# Dipolar dispersion of local modes on the simple cubic lattice

## 1. Premises and conventions

Each cell of a simple cubic crystal carries one polar local mode with a vector amplitude $\mathbf u_i$ (a lattice Wannier function). The premises are:

- The dipole of cell $i$ is $\mathbf p_i=Z^*e\,\mathbf u_i$, placed at the lattice point $\mathbf R_i$.
- The dipoles interact as electrostatic point dipoles, screened by an isotropic constant $\varepsilon_\infty$.
- The energy is harmonic in the amplitudes.

Formulas are in Gaussian units. Lengths in lattice sums are in units of the lattice constant $a$, wave vectors in units of $1/a$, and the cell volume is $v=a^3$. The dipolar energy is

$$E_{\rm dip}=\frac A2\sum_{i\neq j}\sum_{ab}F_{ab}(\mathbf R_j-\mathbf R_i)\,u_{ia}u_{jb},\qquad A=\frac{Z^{*2}e^2}{\varepsilon_\infty v},$$

$$F_{ab}(\mathbf R)=\frac{\delta_{ab}-3\hat R_a\hat R_b}{R^3}=-\partial_a\partial_b\frac1R .$$

In SI units $e^2$ is replaced by $e^2/4\pi\varepsilon_0$. For $N$ cells, insert $\mathbf u_j=N^{-1/2}\sum_{\mathbf k}\mathbf u(\mathbf k)e^{i\mathbf k\cdot\mathbf R_j}$. Translation symmetry decouples the wave vectors:

$$E_{\rm dip}=\frac A2\sum_{\mathbf k}\mathbf u(\mathbf k)^\dagger D(\mathbf k)\,\mathbf u(\mathbf k),\qquad D_{ab}(\mathbf k)=\sum_{\mathbf R\neq0}F_{ab}(\mathbf R)e^{i\mathbf k\cdot\mathbf R}.$$

Since $F$ is even in $\mathbf R$, $D$ is real and symmetric. A negative eigenvalue of $D$ means that dipolar forces lower the energy of that mode. The points of interest are $\Gamma=(0,0,0)$, $X=(\pi,0,0)$, $M=(\pi,\pi,0)$ and $R=(\pi,\pi,\pi)$.

## 2. Giving the sum a meaning

The terms fall as $R^{-3}$, so the sum does not converge absolutely in three dimensions. Let $k_x$ not be a multiple of $2\pi$, and set $F(0)=0$. Shifting the lattice by $\hat{\mathbf x}$ and subtracting the original sum gives

$$(e^{-ik_x}-1)D(\mathbf k)=\sum_{\mathbf R}\left[F(\mathbf R+\hat{\mathbf x})-F(\mathbf R)\right]e^{i\mathbf k\cdot\mathbf R}.$$

The bracket falls as $R^{-4}$, so the right side converges absolutely. Two ways of summing therefore give the same $D$: a convergence factor $e^{-sR^2}$ with $s\to0^+$, and summation chain by chain when the chain sums themselves add up absolutely. If $k_x$ is a multiple of $2\pi$, shift along an axis for which the wave vector component is not. The value at $\Gamma$ will be defined as a limit $\mathbf k\to0$.

> **Predict.** What is the sum of the three eigenvalues of $D(\mathbf k)$?

The trace of each term is $(3-3)/R^3=0$. The absolutely convergent form inherits this, so

$$\operatorname{tr}D(\mathbf k)=0 .$$

Unless $D(\mathbf k)$ vanishes, it has at least one negative and one positive eigenvalue.

## 3. The Ewald form

Split the Coulomb kernel with a parameter $\eta>0$:

$$\frac1r=\frac{\operatorname{erf}(\eta r)}r+\frac{\operatorname{erfc}(\eta r)}r .$$

The first part is smooth. Its Fourier transform is $4\pi e^{-K^2/4\eta^2}/K^2$, and $-\partial_a\partial_b$ multiplies this by $K_aK_b$. Poisson summation turns the sum over all $\mathbf R$ into a sum over $\mathbf K=\mathbf k+\mathbf G$, with $\mathbf G$ the reciprocal vectors. The convergence factor smears the transform over a width that shrinks with $s$, which leaves its value at $\mathbf K\neq0$ unchanged in the limit.

This sum contains the term $\mathbf R=0$, which has to be removed. From

$$\frac{\operatorname{erf}(\eta r)}r=\frac{2\eta}{\sqrt\pi}\left(1-\frac{\eta^2r^2}3+\dots\right)$$

that term is $4\eta^3\delta_{ab}/(3\sqrt\pi)$. Hence

$$D_{ab}(\mathbf k)=4\pi\sum_{\mathbf G}\frac{K_aK_b}{K^2}e^{-K^2/4\eta^2}-\frac{4\eta^3}{3\sqrt\pi}\delta_{ab}+W_{ab}(\mathbf k),$$

$$W_{ab}(\mathbf k)=-\sum_{\mathbf R\neq0}e^{i\mathbf k\cdot\mathbf R}\,\partial_a\partial_b\frac{\operatorname{erfc}(\eta R)}R .$$

The left side does not depend on $\eta$. The terms of $W$ carry Gaussian factors $e^{-\eta^2R^2}$, so $W\to0$ as $\eta\to\infty$.

## 4. The limit at $\Gamma$

> **Predict.** Which single term of the Ewald form remembers the direction from which $\mathbf k$ approaches zero?

Keep $\eta$ fixed. The term $\mathbf G=0$ tends to $4\pi\hat k_a\hat k_b$, which depends on direction. All other terms are continuous at $\mathbf k=0$. Their sum there has cubic symmetry, so it is a multiple $c\,\delta_{ab}$ of the unit matrix:

$$D_{ab}(\mathbf k\to0)=4\pi\hat k_a\hat k_b+c\,\delta_{ab}.$$

The trace condition reads $4\pi+3c=0$, which gives $c=-4\pi/3$. Acting on a vector perpendicular to $\hat{\mathbf k}$, the first term gives zero; acting on $\hat{\mathbf k}$, it gives $4\pi$. The eigenvalues are

$$\lambda_\Gamma^{\rm T}=-\frac{4\pi}3\ \text{(twice)},\qquad \lambda_\Gamma^{\rm L}=\frac{8\pi}3 .$$

The two transverse modes are lowered by the dipolar forces, and the longitudinal mode is raised.

## 5. What symmetry fixes at $X$, $M$ and $R$

Each component of these wave vectors is $0$ or $\pi$. The mirror $x\to-x$ changes $k_x$ by $0$ or $2\pi$, so it maps the wave vector to an equivalent one. The same mirror reverses the sign of $D_{xy}$ and $D_{xz}$, which must therefore vanish. The mirror $y\to-y$ removes $D_{yz}$. The matrix is diagonal at all three points.

> **Predict.** How many independent numbers remain at each point once the trace condition is used?

- At $R$ the three axes are equivalent, so the diagonal entries are equal. With zero trace they all vanish: $D(R)=0$.
- At $M$ the axes $x$ and $y$ are equivalent. With $d_M=D_{zz}(M)$, the other two entries are $-d_M/2$.
- At $X$ the axes $y$ and $z$ are equivalent. With $d_X=D_{zz}(X)$, the remaining entry is $D_{xx}=-2d_X$.

One number is left at $M$ and one at $X$. Both are values of $D_{zz}$ at $k_z=0$.

## 6. Summing chain by chain

For $k_z=0$, all dipoles on a line parallel to $z$ move in phase. Group the lattice into such chains, and label a chain by its position $\boldsymbol\rho=(x,y)$ relative to the reference dipole.

**The dipole's own chain.** At distance $n$ along $z$, $F_{zz}=-2/n^3$. Both directions together give

$$-4\sum_{n=1}^\infty\frac1{n^3}=-4\zeta(3).$$

**Another chain.** At distance $\rho$ the sum is

$$w(\rho)=\sum_{n=-\infty}^{\infty}\frac{\rho^2-2n^2}{(\rho^2+n^2)^{5/2}}.$$

> **Predict.** A uniformly polarised continuous line has no charge except at its ends. What does this say about how $w(\rho)$ depends on distance?

Apply Poisson summation along the chain. For $q\neq0$,

$$\int_{-\infty}^{\infty}\frac{e^{iqz}}{\sqrt{\rho^2+z^2}}\,dz=2K_0(|q|\rho),$$

where $K_0$ is a modified Bessel function, and $-\partial_z^2$ supplies a factor $q^2$. The allowed values are $q=2\pi m$. The term $m=0$ is the integral of a total derivative that vanishes at both ends, so it is zero. The terms $\pm m$ are equal, and

$$w(\rho)=16\pi^2\sum_{m=1}^\infty m^2K_0(2\pi m\rho).$$

The continuous part of the line is invisible; the discreteness that remains decays exponentially with distance. Every $w(\rho)$ is positive because $K_0$ is positive. For the nearest chain $w(1)=$ 0.146, while the chain's own term is $-4\zeta(3)=$ −4.81.

Adding all chains with their phases,

$$D_{zz}(k_x,k_y,0)=-4\zeta(3)+\sum_{\boldsymbol\rho\neq0}w(\rho)\cos(k_xx+k_yy).$$

## 7. Evaluating the three points

> **Predict.** At $M$ the four nearest chains are in antiphase with the reference chain. Is $d_M$ above or below $-4\zeta(3)$?

Count the phases shell by shell, writing $w_s=w(\sqrt s)$:

$$\begin{aligned}
d_\Gamma&=-4\zeta(3)+4w_1+4w_2+4w_4+8w_5+4w_8+4w_9+\dots\\
d_X&=-4\zeta(3)-4w_2+4w_4+4w_8+\dots\\
d_M&=-4\zeta(3)-4w_1+4w_2+4w_4-8w_5+4w_8-4w_9+\dots
\end{aligned}$$

At $X$, the chains of shells 1, 5 and 9 cancel in pairs. At $M$, a chain has the sign $(-1)^{x+y}$, so the nearest shell lowers the sum.

The first line provides a check. The exponentially convergent series is continuous in $k_x$ and $k_y$, and for $\mathbf k\to0$ inside the plane $k_z=0$ the $z$ polarisation is transverse. So $d_\Gamma$ must equal $-4\pi/3$. The shells shown give −4.19, and $-4\pi/3$ is −4.19.

With Section 5, the eigenvalues of $D$ are:

| Point | Eigenvalues | Polarisation |
|---|---|---|
| $\Gamma$ | −4.19 (twice) | transverse |
| $\Gamma$ | 8.38 | longitudinal |
| $X$ | −4.84 (twice) | $y$, $z$ |
| $X$ | 9.69 | $x$ |
| $M$ | −5.35 | $z$ |
| $M$ | 2.68 (twice) | $x$, $y$ |
| $R$ | 0 (three times) | any |

The Ewald form gives a second route to the same numbers. The identity

$$\frac{e^{-K^2/4\eta^2}}{K^2}=\int_{1/4\eta^2}^\infty e^{-K^2t}\,dt$$

factorises the triple sum into three single sums under one integral. With $\eta=4$ and $W$ omitted, it yields −4.84 for $d_X$ and −5.35 for $d_M$.

## 8. Flat planes and unstable slabs

> **Predict.** All $w(\rho)$ are positive. Where in the plane $k_z=0$ is $D_{zz}$ largest?

It is largest where every cosine equals one, at $\Gamma$. The total weight follows from the $\Gamma$ value: $\sum_{\boldsymbol\rho\neq0}w(\rho)=4\zeta(3)-4\pi/3$. Since each cosine is at least $-1$,

$$-8\zeta(3)+\frac{4\pi}3\ \le\ D_{zz}(k_x,k_y,0)\ \le\ -\frac{4\pi}3 .$$

The entire plane lies between −5.43 and −4.19. The mirror $z\to-z$ leaves this plane unchanged, so $z$ is an eigenvector throughout it. The branch is nearly flat because the energy comes mainly from dipoles aligned along one chain, with weak coupling between chains.

Now add an isotropic on-site stiffness $\kappa>0$, so that the stiffness matrix is $\kappa\,\mathbf 1+A\,D(\mathbf k)$. A mode is unstable if its eigenvalue is negative. Two consequences follow.

1. If $\kappa/A<4\pi/3$, every point of the plane $k_z=0$ is unstable for polarisation along $z$, with $\Gamma$ taken as the in-plane limit. Away from $\Gamma$, continuity extends the instability to some distance on either side of the plane. Cubic symmetry gives equivalent slabs around $k_x=0$ and $k_y=0$.
2. The instability does not reach $R$, where $D=0$ and the stiffness is $\kappa$.

How thick can a slab be? Take the point $(\pi,\pi,\pi/2)$, halfway from $M$ to $R$. The mirrors in $x$ and $y$ make $D$ diagonal there. The Ewald form, again with $\eta=4$ and $W$ omitted, gives $D_{zz}=$ −2.61. The two other entries are equal and, by the trace condition, positive. So for $\kappa/A$ between 2.61 and 4.19, the whole plane is unstable while this halfway point is stable. The slab picture thus belongs to a window of stiffness; it does not follow from the signs of the dipolar eigenvalues alone.

## 9. Why short-range coupling must choose $\Gamma$

> **Predict.** With $\kappa$ and $A\,D$ alone, which of the four points softens first as $\kappa$ decreases?

An isotropic $\kappa$ shifts all eigenvalues equally, so the order is that of $D$: the lowest point is $M$, then $X$, then $\Gamma$, then $R$. A ferroelectric instability that appears first at $\Gamma$ therefore needs an intersite short-range term.

Take the simplest model term: a coupling $j$ between equal components $u_z$ on neighbouring cells separated along $x$ or $y$, with the equivalent terms for $u_x$ and $u_y$. With the energy written as $\tfrac12\mathbf u^\dagger\Phi\mathbf u$, the $zz$ element is

$$\Phi_{zz}(\mathbf k)=\kappa+2j(\cos k_x+\cos k_y)+A\,D_{zz}(\mathbf k).$$

For polarisation along $z$ this gives

$$\Phi_\Gamma=\kappa+4j+A\,d_\Gamma,\quad \Phi_X=\kappa+A\,d_X,\quad \Phi_M=\kappa-4j+A\,d_M,\quad \Phi_R=\kappa-4j .$$

Requiring $\Phi_\Gamma<\Phi_M$ and $\Phi_\Gamma<\Phi_X$ yields

$$-\frac jA>\frac{d_\Gamma-d_M}8\qquad\text{and}\qquad-\frac jA>\frac{d_\Gamma-d_X}4 .$$

The right sides are 0.146 and 0.164. The coupling must be negative, favouring parallel neighbours. In this model the comparison with $X$ is the stricter one: a coupling just strong enough to bring $\Gamma$ below $M$ still leaves it above $X$.

The coupling ratio $-j/A$ is varied in the figure, which shows $(\Phi_{zz}-\kappa)/A$ at $\Gamma$, $X$ and $M$ for polarisation along $z$; subtracting $\kappa$ and dividing by $A$ leaves no other parameter to fix. Of these three points, $M$ is lowest up to 0.127, $X$ in the narrow interval from there to 0.164, and $\Gamma$ beyond it.

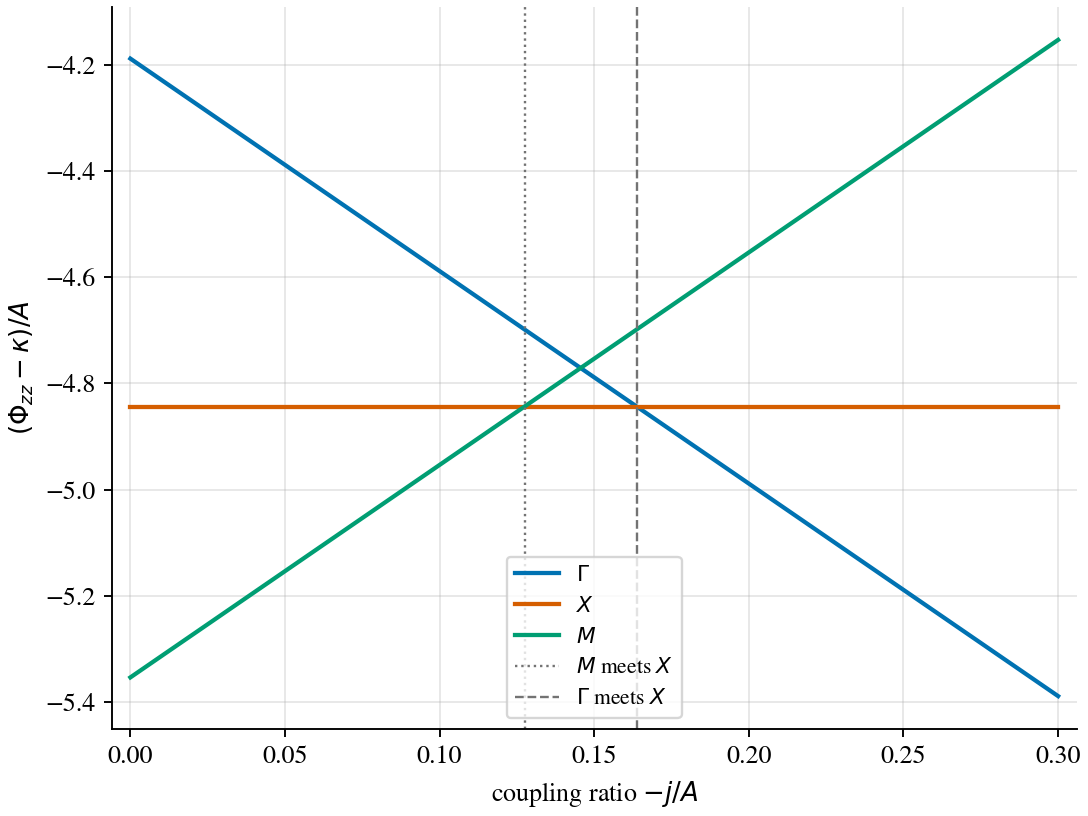

## 10. Numerical illustration: SrTiO₃ at expanded volume

The reference volume $v_0=a_0^3$ uses the compiled lattice constant $a_0=$ 3.905 Å (room temperature, Zhang 2017). The screening uses the compiled $\varepsilon_\infty=$ 5.2 (temperature not stated, Pishtshev 2010). The crystal is expanded to $v/v_0=$ 1.03.

The remaining parameters are assumed and define a model:

- mode charge $Z^*=$ 9, independent of volume like $\varepsilon_\infty$;
- on-site stiffness $\kappa=\kappa_0(v/v_0)^{-g}$, with $\kappa_0=$ 20 eV/Å² and $g=$ 3;
- neighbour coupling $j=$ −1 eV/Å², independent of volume.

The dipolar scale $A$ falls from 3.77 to 3.66 eV/Å² on expansion, and $\kappa$ falls from 20 to 18.3 eV/Å². At the expanded volume $-j/A=$ 0.273, which meets both conditions of Section 9.

> **Predict.** Expansion weakens the dipolar attraction. Can it still destabilise $\Gamma$?

It can, if $\kappa$ falls by more than the attraction does. Here $\kappa$ drops by 1.70 eV/Å², while the attraction $4\pi A/3$ at $\Gamma$ drops by 0.460 eV/Å². The lowest stiffness at each point, in eV/Å², is:

| Point | At $v_0$ | Expanded | Expanded, with $j=0$ |
|---|---|---|---|
| $\Gamma$ | 0.222 | −1.02 | 2.98 |
| $X$ | 1.75 | 0.589 | 0.589 |
| $M$ | 3.83 | 2.72 | −1.28 |
| $R$ | 24.0 | 22.3 | 18.3 |

At $v_0$ all four points of the model are stable. After expansion $\Gamma$ alone among them is unstable. With the neighbour coupling removed and everything else unchanged, $\Gamma$ is stable and $M$ is unstable: in this model the fall of $\kappa$ supplies the softening on expansion, and the short-range coupling decides that the instability occurs at $\Gamma$ rather than at $M$.